SOLUTION KEY: Leftover CO in a sealed SiC/SiO₂ cavity

Problem. A mixture of SiC and quartz powder is sealed at 300 K and heated to 1900 K. If its pores start without gas, the reaction SiC + 2SiO₂ = 3SiO + CO gives the equilibrium pressure P₀ = 4p°(K/27)^(1/4). Find where the gas-free start enters, and derive and evaluate the first correction for CO left in the pores.

Premises. Both solids remain present, pure and at unit activity. The gas is ideal, its volume is fixed, and no other reaction occurs. The standard pressure is p° = 100 kPa, and K = (p_SiO/p°)³(p_CO/p°).

(a) Where the assumption enters

Without initial gas, all SiO and CO come from the reaction, so p_SiO = 3p_CO. Inserting this in K gives 27(p_CO/p°)⁴ = K. Hence P₀ = 4p_CO = 4p°(K/27)^(1/4), with 75 percent SiO and 25 percent CO. The assumption supplies the ratio 3:1; the equilibrium condition itself does not.

(b) Dropping it

Let b be the pressure that the leftover CO alone would exert at the final temperature. If the reaction adds CO of pressure x, then

p_SiO = 3x,  p_CO = x + b,  27x³(x + b) = K p°⁴.

Define z = 4x/P₀ and s = b/P₀. Since K p°⁴ = 27(P₀/4)⁴, the equilibrium condition becomes

z⁴ + 4s z³ = 1,  so  s = (z⁻³ − z)/4.

The total pressure is P = 4x + b, so

P/P₀ = z + s = (3z + z⁻³)/4.

Put z = 1 − ε. To second order, z⁻³ = 1 + 3ε + 6ε², which gives s = ε + (3/2)ε² and P/P₀ = 1 + (3/2)ε². Since ε = s to first order,

P = P₀[1 + (3/2)(b/P₀)²] + terms of third order in b/P₀.

The linear term cancels: the leftover CO adds b, while the suppressed reaction removes the same amount to first order. The composition does change linearly, with an SiO fraction of (3/4)(1 − b/P₀) to first order.

(c) Size at 1900 K

Take an assumed standard reaction Gibbs energy of 150 kJ/mol at this temperature and an assumed CO pressure of 200 Pa at sealing. The numbers below belong to this model.

K = exp(−ΔG°/RT) = 7.52 × 10⁻⁵
P₀ = 16.3 kPa
b = 200 Pa × (1900 K/300 K) = 1.27 kPa
b/P₀ = 0.0775

The first correction is (3/2)b²/P₀ = 147 Pa, or 0.90 percent of P₀. Solving the quartic for z without expansion gives an increase of 133 Pa. Simply adding b to P₀ would give an increase of 1270 Pa, which is too large. The SiO fraction falls from 75 percent to 69.2 percent by the full solution.

The full pressure increase stays well below the straight line for simply adding b, while the first correction follows it at small CO pressures and overshoots increasingly as more CO is left. The curves show these three estimates of P − P₀ against the CO pressure at sealing, with the sealing temperature held at 300 K, the final temperature at 1900 K and ΔG° at 150 kJ/mol. The vertical line marks the assumed 200 Pa.

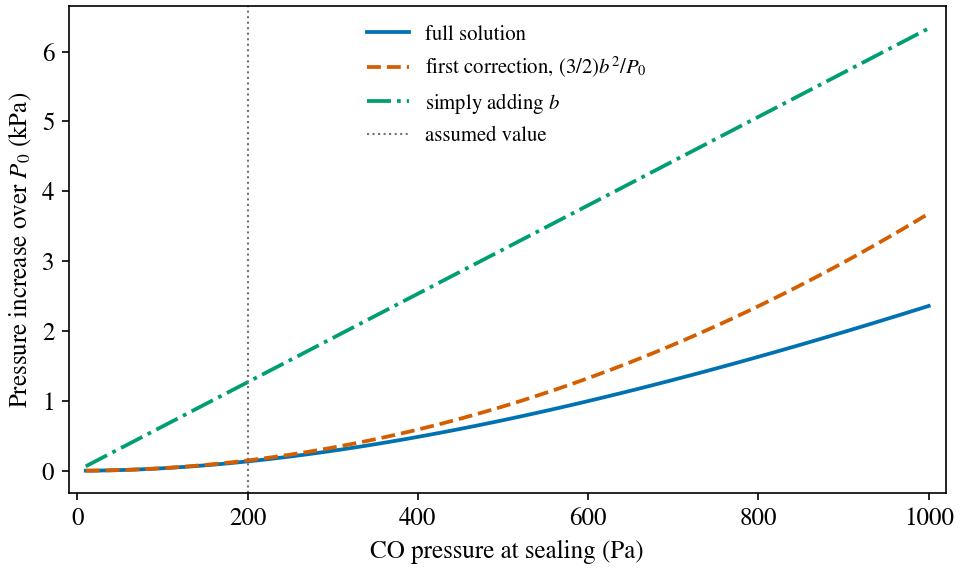

(d) Consequence for a bubble

A bubble can grow only if P exceeds the sum of the external pressure and the mechanical resisting pressure. At the onset of growth, the leftover CO therefore raises the available pressure by P − P₀, not by b. If the gas volume V then increases at constant temperature, b falls as 1/V and the leading correction as 1/V². While both solids remain and equilibrium is maintained, P approaches P₀.